# How uniform is the field in your oxide?

Dear colleague,

The correction you subtract from the Al₂O₃ core level before quoting a band offset on Ga-face GaN assumes that the field is the same throughout the oxide. Volume charge in the oxide breaks that assumption. Below I show where it enters, derive the first correction, and evaluate it for your film.

## Where the assumption enters

Let $s$ be the distance from the interface into the oxide, so that $s=0$ is the GaN side and $s=t$ the free surface. Let $\phi(s)$ be the electrostatic potential in the oxide, with $\phi(0)=0$ just inside it. With $q>0$ the elementary charge, a core electron has the extra potential energy $-q\phi$. Its binding energy, measured from a fixed Fermi level, is therefore displaced by $+q\phi(s)$ from the interface value.

I take normal emission, a uniform density of emitters, uniform excitation and an escape length $\lambda$. An electron from $s$ crosses the thickness $t-s$, so its weight is proportional to $e^{-(t-s)/\lambda}$, or equally to $e^{s/\lambda}$. If every depth contributes the same line shape, the centroid of the summed line is displaced by

$$
\Delta = q\langle\phi\rangle,\qquad
\langle f\rangle=\frac{\int_0^t f(s)\,e^{s/\lambda}\,ds}{\int_0^t e^{s/\lambda}\,ds}.
$$

Nothing has yet been said about the field. The assumption enters in the next step, when one writes $\phi=Fs$. I count $F$ as positive when the potential rises from the interface to the surface. The integral then gives

$$
\Delta_0=qF\langle s\rangle
=qF\left[t-\lambda+\frac{t}{e^{t/\lambda}-1}\right],
$$

which tends to $qFt/2$ for $t\ll\lambda$.

## Dropping it

The first departure from a constant field is a field that varies linearly with depth. By Poisson's equation, $\phi''=-\rho/\varepsilon$, this is the field of a uniform volume charge density $\rho$ in an oxide of uniform permittivity $\varepsilon$. Sheet charges at the two faces, including the polarisation charge at the Ga face, do not enter this equation inside the oxide. They act through the boundary conditions, and hence through $F$.

Let $F$ now denote the mean field, defined by $\phi(t)=Ft$. The slope of the potential must average to $F$, so

$$
\phi'(s)=F-\frac{\rho}{\varepsilon}\left(s-\frac t2\right),
\qquad
\phi(s)=Fs+\frac{\rho}{2\varepsilon}\,s(t-s).
$$

The first term reproduces $\Delta_0$. The second needs $\langle s^2\rangle$, and integration by parts gives

$$
\langle s\rangle=\frac{t}{1-e^{-t/\lambda}}-\lambda,\qquad
\langle s^2\rangle=\frac{t^2-2\lambda t}{1-e^{-t/\lambda}}+2\lambda^2 .
$$

In $t\langle s\rangle-\langle s^2\rangle$ the terms in $t^2$ cancel. With $2/(1-e^{-x})-1=\coth(x/2)$ the correction becomes

$$
\boxed{\;\Delta_1=\frac{q\rho}{2\varepsilon}
\left[\lambda t\coth\!\left(\frac{t}{2\lambda}\right)-2\lambda^2\right]\;}
$$

For $t\ll\lambda$ the bracket tends to $t^2/6$, so $\Delta_1\to q\rho t^2/(12\varepsilon)$. Divided by $qFt/2$, this is

$$
\frac{\Delta_1}{\Delta_0}\to\frac{1}{6}\,\frac{\delta F}{F},
\qquad \delta F=\frac{\rho t}{\varepsilon},
$$

where $\delta F$ is the difference between the slopes of the potential at the two faces. At fixed mean field, a thin film thus passes on one sixth of the relative field variation to the centroid.

Two properties help in reading a spectrum:

- **Sign.** $\Delta_0$ changes sign with $F$, while $\Delta_1$ changes sign with $\rho$. Positive volume charge raises the binding energy for either direction of the mean field.
- **Bound.** Since $s(t-s)$ nowhere exceeds $t^2/4$, the correction obeys $|\Delta_1|\le q|\rho|t^2/(8\varepsilon)$, whatever the escape length.

## Your film

The oxide is 2 nm thick and the field is 1.0 MV/cm, which I take with positive sign. I treat the oxide as a model film with three assumed parameters: an escape length of 2.5 nm, a relative permittivity of 9, and a net density of positive elementary charges of 1.0 × 10¹⁹ cm⁻³. Over the thickness this density amounts to 2.0 × 10¹² cm⁻². The millielectronvolts below belong to this model.

The slope of the potential differs by 0.40 MV/cm between the faces. If the stated field is the mean field, the uniform-field formula gives $\Delta_0=$ 113 meV, and the correction is $\Delta_1=$ 6.6 meV, or 5.9 % of it. The thin-film expression for $\Delta_1$ gives 6.7 meV. The bound that holds for any escape length is 10.1 meV.

The plot below shows the correction at fixed mean field against oxide thickness, together with its thin-film expression and the bound, for an escape length of 2.5 nm, a relative permittivity of 9 and a charge density of 1.0 × 10¹⁹ cm⁻³. At your thickness the full and thin-film curves nearly coincide. In thicker films the correction grows steeply, and the thin-film expression increasingly overestimates it.

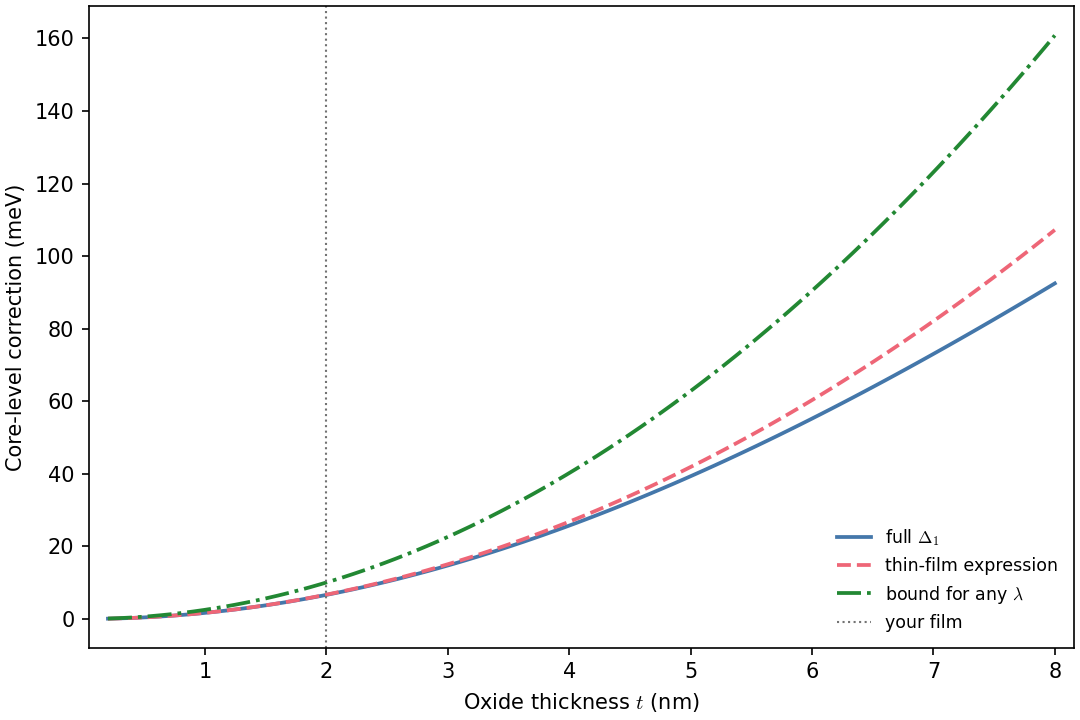

## Which field did you measure?

The size of the correction depends on what your field value means. Suppose it is the slope $F_{\mathrm i}=\phi'(0)$ at the interface instead of the mean. Then $F=F_{\mathrm i}-\rho t/(2\varepsilon)$, and the same potential reads

$$
\phi(s)=F_{\mathrm i}s-\frac{\rho}{2\varepsilon}s^2 .
$$

The correction to $qF_{\mathrm i}\langle s\rangle$ is now

$$
\Delta_1^{(\mathrm i)}=-\frac{q\rho}{2\varepsilon}\langle s^2\rangle
\;\to\;-\frac{q\rho t^2}{6\varepsilon}\qquad(t\ll\lambda).
$$

In the thin-film limit it is twice as large as before and has the opposite sign. For the model film the two readings compare as follows.

| Meaning of the stated field | Uniform-field term (meV) | Correction (meV) | Sum (meV) |
|---|---:|---:|---:|
| Mean over the oxide | 113.2 | 6.6 | 119.8 |
| Value at the interface | 113.2 | -16.1 | 97.1 |

The two rows describe different potentials, because the same number has been assigned to different quantities. A field obtained by dividing the potential drop across the oxide by its thickness belongs in the first row.

## What this does to the offset

Define the valence-band offset as the binding energy of the oxide valence edge minus that of the GaN valence edge, both at the interface. Each edge is located from its core level by a fixed core-to-edge separation. I assume that the GaN core level has already been referred to the interface. A displacement $\Delta$ of the oxide core level then raises the apparent offset by $\Delta$, so

$$
\Delta E_{\mathrm v}=\Delta E_{\mathrm v}^{\mathrm{apparent}}-\Delta_0-\Delta_1 .
$$

If you use the mean field and subtract $\Delta_0$ alone, the quoted offset remains too high by $\Delta_1$, which is 6.6 meV in the model film.

You can turn this into a limit on the charge. For a permitted residual error $\eta$, the uniform-field correction suffices at fixed mean field as long as

$$
|\rho|\le\frac{2\varepsilon\,\eta}
{q\left[\lambda t\coth(t/2\lambda)-2\lambda^2\right]} .
$$

With $\eta=$ 10 meV and the same assumed permittivity and escape length, the limit on $|\rho|/q$ is 1.5 × 10¹⁹ cm⁻³. Below that density you may keep the uniform-field formula within this error budget; above it, subtract $\Delta_1$ as well.